# Sneak-path resistance of a selectorless junction cross-point

**Lecturer:** Take $n$ word lines crossing $n$ bit lines, with $n\ge 2$ and one magnetic tunnel junction at each crossing. There is no selector in series with any junction. To read one cell, hold its word line at voltage $V$ and its bit line at $0$. The premises are these:

1. The wires are ideal, so each line has a single potential.
2. The unselected lines float: no external circuit feeds current into them or draws current from them.
3. Each junction is ohmic, and the currents are steady.
4. Each of the $n^2-1$ unselected junctions has the same resistance $R$.

The selected cell has resistance $R_P$ in its parallel state and $R_{AP}>R_P$ in its antiparallel state. We want the resistance that shunts this cell, and then its effect on the read signal.

**Student:** If the other lines float, no current flows in them. Then there is no shunt.

**Lecturer:** Floating fixes the net current into a line, not the current in each junction. Current can enter a floating bit line through one junction and leave through others. Kirchhoff's current law says that these currents sum to zero, and that condition determines the potential of the line.

**Student:** Fine, then I can count paths. A sneak path runs from the selected word line to an unselected bit line, on to an unselected word line, and then to the selected bit line. That is three junctions, so $3R$. There are $(n-1)^2$ such paths, so the shunt is $3R/(n-1)^2$.

**Lecturer:** The count of paths is right, but the parallel rule needs paths that share no junction. A junction from the selected word line to one unselected bit line belongs to $n-1$ of your paths, one for each unselected word line. For $n=2$ there is a single path and your formula holds. For $n>2$ we need the node equations.

## The potentials of the floating lines

**Lecturer:** Let $u_j$ be the potentials of the $n-1$ unselected bit lines and $w_i$ those of the $n-1$ unselected word lines. Bit line $j$ meets the selected word line at $V$ and all the unselected word lines. Its current balance is

$$\frac{V-u_j}{R}+\sum_{i=1}^{n-1}\frac{w_i-u_j}{R}=0
\quad\Longrightarrow\quad
n\,u_j=V+\sum_{i=1}^{n-1}w_i .$$

Word line $i$ meets the selected bit line at $0$ and all the unselected bit lines:

$$\frac{0-w_i}{R}+\sum_{j=1}^{n-1}\frac{u_j-w_i}{R}=0
\quad\Longrightarrow\quad
n\,w_i=\sum_{j=1}^{n-1}u_j .$$

**Student:** Now you will say "by symmetry" and set all the $u_j$ equal. Why should I accept that?

**Lecturer:** You can read it from the equations. The right side of the first result does not contain $j$, so all $u_j$ have one value $u$. The right side of the second does not contain $i$, so all $w_i$ have one value $w$. Two equations remain:

$$n u=V+(n-1)w,\qquad n w=(n-1)u .$$

Insert $w=(n-1)u/n$ in the first and multiply by $n$:

$$\left[n^2-(n-1)^2\right]u=nV .$$

The bracket equals $2n-1$. Hence

$$u=\frac{n}{2n-1}\,V,\qquad w=\frac{n-1}{2n-1}\,V .$$

## The shunt resistance

**Lecturer:** The sneak current $I_s$ leaves the selected word line through $n-1$ junctions, each with voltage $V-u=(n-1)V/(2n-1)$ across it. Therefore

$$I_s=(n-1)\frac{V-u}{R}=\frac{(n-1)^2}{2n-1}\,\frac{V}{R},$$

and the shunt resistance $R_s=V/I_s$ is

$$\boxed{R_s=R\,\frac{2n-1}{(n-1)^2}}$$

**Student:** Does all of that current reach the selected bit line?

**Lecturer:** It arrives there through $n-1$ junctions, each with voltage $w$ across it. Their total current is $(n-1)w/R=(n-1)^2V/[(2n-1)R]$, which equals $I_s$.

**Student:** I would still like to see where my path count went wrong.

**Lecturer:** Since the unselected bit lines share one potential, joining them changes no current. The same holds for the unselected word lines. The network becomes three groups in series, with $n-1$, $(n-1)^2$ and $n-1$ parallel junctions:

$$R_s=\frac{R}{n-1}+\frac{R}{(n-1)^2}+\frac{R}{n-1}
=R\,\frac{2(n-1)+1}{(n-1)^2}.$$

The numerator is $2n-1$, as before. Your formula gave all three groups $(n-1)^2$ junctions, but the outer two have $n-1$ each. The correct resistance is $(2n-1)/3$ times yours.

## The contrast between stored states

**Student:** Doesn't the sneak current change when the selected cell switches? Then $R_s$ would depend on the very bit we read.

**Lecturer:** The selected cell joins two lines whose potentials are held at $V$ and $0$. Its resistance appears in none of the equations for $u_j$ and $w_i$, so $I_s$ is the same for both states. The cell and $R_s$ are in parallel, and the read currents are

$$I_P=V\left(\frac1{R_P}+\frac1{R_s}\right),\qquad
I_{AP}=V\left(\frac1{R_{AP}}+\frac1{R_s}\right).$$

Their difference, the signal, is

$$\Delta I=I_P-I_{AP}=V\left(\frac1{R_P}-\frac1{R_{AP}}\right).$$

**Student:** That has no $n$ in it. So the array size does not hurt the signal at all.

**Lecturer:** It leaves the absolute difference unchanged. The relative contrast, defined here with the antiparallel current as reference, is

$$C_n=\frac{I_P-I_{AP}}{I_{AP}}
=\frac{1/R_P-1/R_{AP}}{1/R_{AP}+\dfrac{(n-1)^2}{(2n-1)R}} .$$

Keep $R$, $R_P$ and $R_{AP}$ fixed and let $n$ grow. Multiply by $n$, which is the same as dividing the denominator by $n$:

$$nC_n=\frac{1/R_P-1/R_{AP}}{\dfrac{1}{nR_{AP}}+\dfrac{(n-1)^2}{n(2n-1)R}} .$$

The first term of the denominator tends to $0$, and the second tends to $1/(2R)$. Thus

$$\lim_{n\to\infty} nC_n=2R\left(\frac1{R_P}-\frac1{R_{AP}}\right),
\qquad
C_n\simeq\frac{2R}{n}\left(\frac1{R_P}-\frac1{R_{AP}}\right).$$

The relative contrast falls as $1/n$.

**Student:** I can beat that. $I_s$ does not depend on the selected bit, so I subtract it and recover the full contrast of the bare cell.

**Lecturer:** If you know $I_s$, the subtraction does that. But $I_s$ depends on the data in the other cells. Compare two arrays that both satisfy premise 4: in one, all unselected junctions have $R=R_P$; in the other, all have $R=R_{AP}$. The sneak currents differ by

$$I_s^{(P)}-I_s^{(AP)}=\frac{(n-1)^2}{2n-1}\,V\left(\frac1{R_P}-\frac1{R_{AP}}\right)
=\frac{(n-1)^2}{2n-1}\,\Delta I .$$

A fixed subtraction calibrated on one array is wrong by this amount on the other. Long division gives

$$\frac{(n-1)^2}{2n-1}=\frac n2-\frac34+\frac1{4(2n-1)},$$

so the error, measured in units of the signal, grows as $n/2$ for large $n$.

## Numerical illustration

**Student:** Put numbers in: a 16 by 16 array of thick-barrier junctions of 1 MΩ.

**Lecturer:** Let that be the parallel resistance, and let all unselected cells be parallel, so $R=R_P$. For the selected cell I take an assumed magnetoresistance ratio $\tau=(R_{AP}-R_P)/R_P$ of 1, and an assumed read voltage of 0.1 V. The antiparallel resistance is then 2 MΩ.

The floating bit lines sit at 0.0516 V and the floating word lines at 0.0484 V. The shunt resistance and the currents follow:

- Shunt resistance: $R_s$ = 138 kΩ.
- Parallel state: $I_P$ = 826 nA.
- Antiparallel state: $I_{AP}$ = 776 nA.
- Signal: $\Delta I$ = 50 nA.

**Student:** And the contrast?

**Lecturer:** The bare cell has a relative contrast of $\tau$, that is 100 percent. In the array it is 6.44 percent. The leading $1/n$ term gives 6.25 percent, which is below the full result by 3.0 percent of that result. Changing all unselected cells from parallel to antiparallel would shift the sneak current by 7.26 times the signal.

The full contrast stays above its leading $1/n$ term, and the two curves draw together as $n$ grows. Both are plotted against $n$ on logarithmic axes, with $R=R_P$ fixed at 1 MΩ and $\tau$ at 1. The horizontal line marks the contrast of the bare cell, which the array falls short of even at $n=2$.

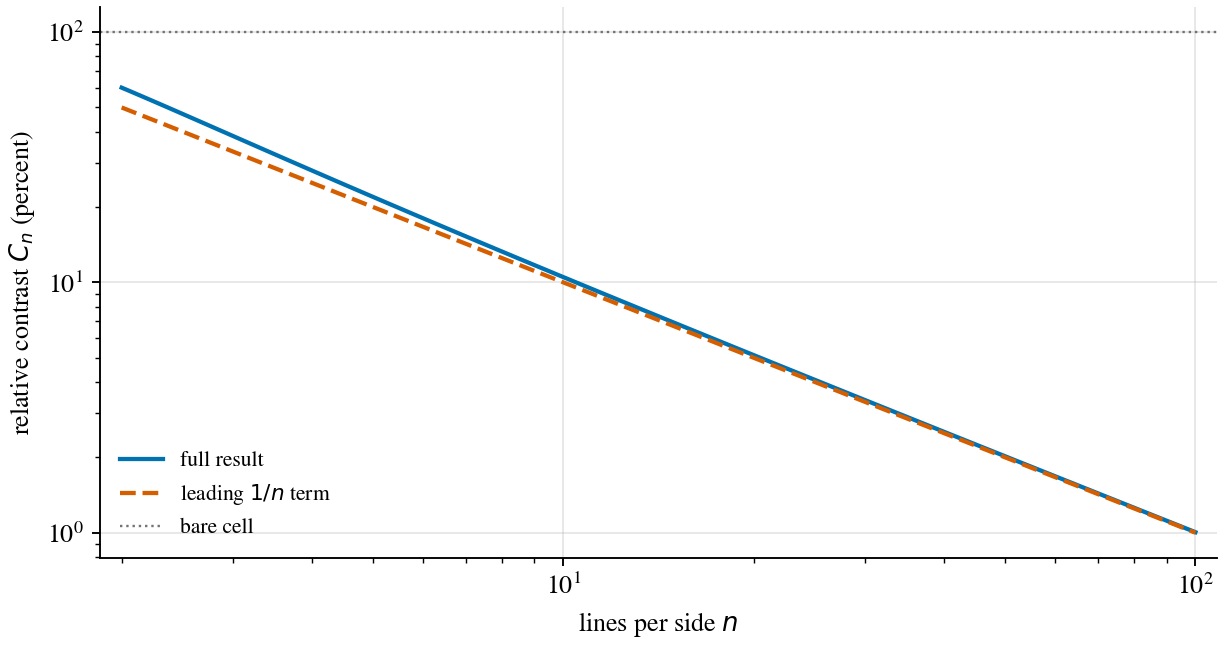

